Dear Marta,

Six curvature readings on a zipped-down cantilever fix two numbers: the electrical thickness of the nitride under it, and the voltage offset caused by charge on that nitride. Below I relate the curvature at the clamp to the voltage, turn the relation into a straight line, fit the line, and follow the errors through. The readings are made up for this exercise and rounded as data are.

1. The device and the readings

A polysilicon beam of thickness t = 2.00 µm (standard error 0.02 µm) and width b is clamped at x = 0. There its underside sits at height g = 2.00 µm above a silicon nitride film of thickness t_d = 200 nm (standard error 2 nm). A conducting electrode lies under the film. Beyond some distance from the clamp the beam lies flat on the nitride. V is the potential of the beam relative to the electrode.

The profile near the anchor gives the magnitude κ of the curvature at x = 0. The table lists it as a length,

s = √(6g/κ),   (1)

converted with the value of g above. Section 2 shows that this is the detached length when the field in the open gap is neglected. Each s has an independent standard error δs = 0.5 µm. The last column belongs to the fit of section 5.

V (V)      s read (µm)      s fitted (µm)
+14        132.8            132.6
+20        108.6            109.2
+26        95.2             95.0
−14        120.2            120.5
−20        102.8            102.2
−26        90.0             90.2

The wanted quantities are d = t_d/εᵣ, with εᵣ the relative permittivity of the nitride, and the charge σ per area on its top surface.

The premises are these. The beam is uniform, straight when unloaded, free of axial force, and bent with small slopes under uniaxial stress, so its stiffness is EI with I = bt³/12. The clamp is rigid. The field is that of locally parallel plates. The nitride is linear, and σ is uniform and fixed. Beam and electrode have no contact potential difference. Contact is frictionless and, until section 7, without adhesion.

2. The detached length

Take σ = 0 first and neglect the field energy of the open gap. The detached part then carries no load, so its height w(x) is a cubic. The conditions w = g, w′ = 0 at the clamp and w = 0, w′ = 0 at x = s give

w = g[1 − 3(x/s)² + 2(x/s)³].   (2)

Its curvature at the clamp has magnitude 6g/s², which is equation (1). Its bending energy is

(EI/2) ∫₀ˢ (w″)² dx = 6EIg²/s³.   (3)

The flat part, of length L − s for a beam of length L, has capacitance ε₀b(L − s)/d. At constant voltage the energy of field plus source is −½CV², so the total is

W(s) = 6EIg²/s³ − ε₀bV²(L − s)/(2d).   (4)

Setting dW/ds = −18EIg²/s⁴ + ε₀bV²/(2d) to zero gives

s = [36 EI g² d/(ε₀bV²)]^(1/4).   (5)

The second derivative, 72EIg²/s⁵, is positive, so this is a minimum.

3. Charge on the nitride

Let the beam be at height w above a surface that carries σ. Per unit area the nitride has capacitance c₁ = ε₀/d and the gap c₂ = ε₀/w. If φ is the potential of the nitride surface, Gauss's law reads

σ = c₁φ − c₂(V − φ).   (6)

The beam carries the charge c₂(V − φ) per area. Field energy minus source work, per area, is therefore

½c₁φ² + ½c₂(V − φ)² − c₂(V − φ)V.

Eliminating φ with (6) turns this into

σ²/(2c₁) − ½ [ε₀/(w + d)] (V − V₀)²,   V₀ = σd/ε₀.   (7)

The first term does not depend on w and exerts no force. Fixed surface charge thus replaces V by V − V₀ at every height, in contact and out of it. For positive V₀, (V − V₀)² is smaller than V² if V > V₀/2 and larger if V < V₀/2, so a positive σ weakens the pull in the first case and strengthens it in the second.

4. Putting the open gap back

Equation (7) also supplies the energy that section 2 left out. Per unit length of beam it is, up to a constant,

u(w) = −ε₀b(V − V₀)²/[2(w + d)].   (8)

Equilibrium of the detached part requires EI w″″ + u′(w) = 0. Multiplying by w′ and integrating once gives

EI[w′w‴ − ½(w″)²] + u(w) = constant.   (9)

At touchdown w′ = 0. The contact can supply a point force there but no point couple, so w″ is continuous and equals its value on the flat part, which is zero. The constant is therefore u(0). At the clamp w′ = 0 and |w″| = κ, so

½EIκ² = u(g) − u(0) = ε₀b(V − V₀)² g/[2d(g + d)].   (10)

Inserting κ = 6g/s² from (1) yields

s⁴ = 36 EI g² D/[ε₀b(V − V₀)²],   D = d(1 + d/g).   (11)

This is (5) with V − V₀ in place of V and D in place of d. With the length read from the anchor curvature, the whole open-gap field enters through the factor 1 + d/g alone.

5. The line and its fit

With I = bt³/12 the width cancels from (11). Give 1/s² the sign of V and call it y. If |V₀| is smaller than every |V| applied, then

y = p(V − V₀),   p² = ε₀/(3E t³ g² D).   (12)

Both polarities lie on one straight line. Its zero is V₀, and its slope gives D once E, t and g are known. The slope contains E, t and D only in the product Et³D, so these data cannot separate them.

An error δs in s produces δy = 2δs/s³, so each point has the weight ω = s⁶/(4δs²). With the sums

S₀ = Σω,  S₁ = ΣωV,  S₂ = ΣωV²,  T₀ = Σωy,  T₁ = ΣωVy,  Δ = S₀S₂ − S₁²,

weighted least squares for y = pV + q gives

p = (S₀T₁ − S₁T₀)/Δ,   q = (S₂T₀ − S₁T₁)/Δ,   V₀ = −q/p.   (13)

The readings yield

p = 4.49 × 10⁻⁶ µm⁻² V⁻¹,   V₀ = 1.33 V.

The offset is smaller than the lowest applied voltage, as (12) requires. The weighted sum of squared residuals is 4.1. For independent Gaussian errors, six points and two fitted parameters, its mean is 4 and its standard deviation √8, to first order in the errors. The value does not exceed 4 + √8, so the scatter gives no reason to reject the line.

The six readings, converted to y, are compared here with the fitted line y = p(V − V₀), drawn with the p and V₀ just found. Both polarities lie close to this one line, which crosses zero not at V = 0 but slightly to the right of it, at V₀ = 1.33 V.

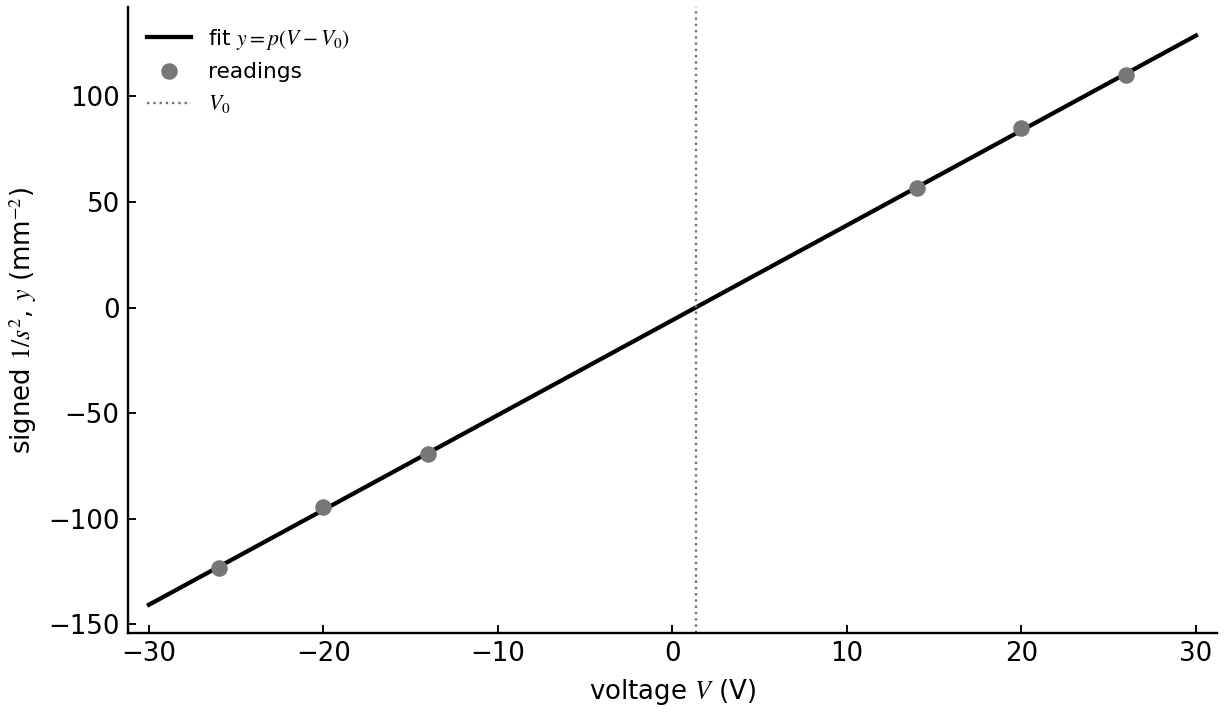

For E I treat the polysilicon as an untextured, isotropic aggregate of grains with the elastic constants of crystalline silicon. The compiled values (Oses 2018, temperature not stated) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. The bulk modulus of a cubic aggregate is B = (C₁₁ + 2C₁₂)/3. Its shear modulus lies between the Reuss and Voigt averages,

G_R = 5(C₁₁ − C₁₂)C₄₄/[4C₄₄ + 3(C₁₁ − C₁₂)],
G_V = (C₁₁ − C₁₂ + 3C₄₄)/5.   (14)

Since E = 9BG/(3B + G) rises with G at fixed B, the two averages bound E between 159 and 166 GPa. I use the midpoint, E = 163 GPa, and take half the interval, δE = 3.2 GPa, as its standard error.

Equation (12) now gives D = 28.1 nm. Solving D = d(1 + d/g) for its positive root,

d = (g/2)[√(1 + 4D/g) − 1] = 27.7 nm.   (15)

This is less than a fiftieth of g. The permittivity and the surface charge follow as

εᵣ = t_d/d = 7.21,
σ/e = ε₀V₀/(e d) = 2.65 × 10¹¹ cm⁻²,

with e the elementary charge. Both belong to the model film of this exercise.

6. How the errors carry through

For independent readings, the fit (13) has var(p) = S₀/Δ, var(q) = S₂/Δ and cov(p, q) = −S₁/Δ. From V₀ = −q/p a small change obeys δV₀ = −(δq + V₀δp)/p. Hence

var(V₀) = (S₂ − 2V₀S₁ + V₀²S₀)/(Δp²),
cov(p, V₀) = (S₁ − V₀S₀)/(Δp).   (16)

The standard errors are 1.7 × 10⁻⁸ µm⁻² V⁻¹ for p and 0.063 V for V₀. Neither E nor t nor g enters V₀, because a common factor in y cancels from q/p.

For the thickness, (12) gives

δD/D = −2δp/p − 3δt/t − δE/E.   (17)

There is no term in g. By (1) the tabulated 1/s² equals κ/(6g), so a wrong g changes p in proportion to 1/g and leaves the product gp, and with it D, unchanged. The step from D to d brings g back weakly. Differentiating D = d(1 + d/g) gives

δd/d = (1/m) δD/D + [(d/g)/(1 + 2d/g)] δg/g,   m = (1 + 2d/g)/(1 + d/g).   (18)

The bracket is 0.013: an error of one percent in g moves d by 0.013 percent. I leave g out of the budget and quote d for the stated g.

The contributions to δD/D, as magnitudes, are

slope, 2δp/p:          0.76 %
thickness, 3δt/t:      3.0 %
modulus, δE/E:        1.9 %

The beam thickness contributes most. Treating the three as independent and adding their squares gives, after division by m,

d = 27.7 ± 1.0 nm.

The film thickness adds its own relative error to εᵣ, again in squares:

εᵣ = 7.21 ± 0.27.

For the charge, σ = ε₀V₀/d contains p twice, through V₀ and through d. Writing r for the relative standard error of d,

(δσ/σ)² = (δV₀/V₀)² + r² + 4 cov(p, V₀)/(m p V₀).   (19)

The last term is positive here, since a steeper fitted line goes with a larger V₀, and a steeper line also means a smaller d. The result is

σ/e = (2.65 × 10¹¹ ± 1.6 × 10¹⁰) cm⁻².

The two polarities matter for V₀. Suppose you had the three positive voltages alone, with the same δs. Restricting the sums in (16) to them, at the fitted p and V₀, gives a standard error of 0.31 V for V₀. That is more than four times the error from all six readings: one arm must be extrapolated to its zero, while two arms enclose it.

7. Does adhesion show?

Let contact release an additional energy Γ per area. The flat part then has the energy u(0) − Γb per length, and (10) gains Γb on its right side. Equation (11) becomes

1/s⁴ = p²[(V − V₀)² + 2ΓD/ε₀].   (20)

Average 1/s⁴ over the two polarities at the same |V| and call the result M. The term linear in V₀ drops out:

M(V) = p²(V² + V₀² + 2ΓD/ε₀).   (21)

With M₁ at V₁ = 14 V and M₃ at V₃ = 26 V, eliminating p² gives

X ≡ 2ΓD/ε₀ = M₁(V₃² − V₁²)/(M₃ − M₁) − V₁² − V₀².   (22)

If Γ = 0, as the fit assumed, X must vanish within its error. The error of the first term follows from δM₁ and δM₃, which are independent:

δA = (V₃² − V₁²) √[(M₃δM₁)² + (M₁δM₃)²]/(M₃ − M₁)²,
δM = 2δs √(s₊⁻¹⁰ + s₋⁻¹⁰),   (23)

where s₊ and s₋ are the two lengths at that |V|. The term V₀² adds 2V₀δV₀. It is correlated with the first, but the standard error of a difference cannot exceed the sum of the two standard errors, so I use the sum.

The readings give X = 0.2 V² with an error of at most 5.6 V². At the D found above this corresponds to

Γ = 0.03 mJ/m², error at most 0.88 mJ/m².

The estimate is smaller than its error bound, so the data are compatible with the fit's premise of no adhesion. They do not exclude an adhesion energy within that bound.

8. What to measure next

By (17), a relative error in t enters d three times over, and it is the largest entry in the budget. Halving δt would reduce the relative error of d from 3.6 % to 2.5 %. Halving δs instead would reduce it to 3.5 %. For the permittivity, then, measure the thickness of the beam. For the charge the order is reversed: the relative error of V₀, 4.8 %, exceeds that of d, and it falls in proportion to δs.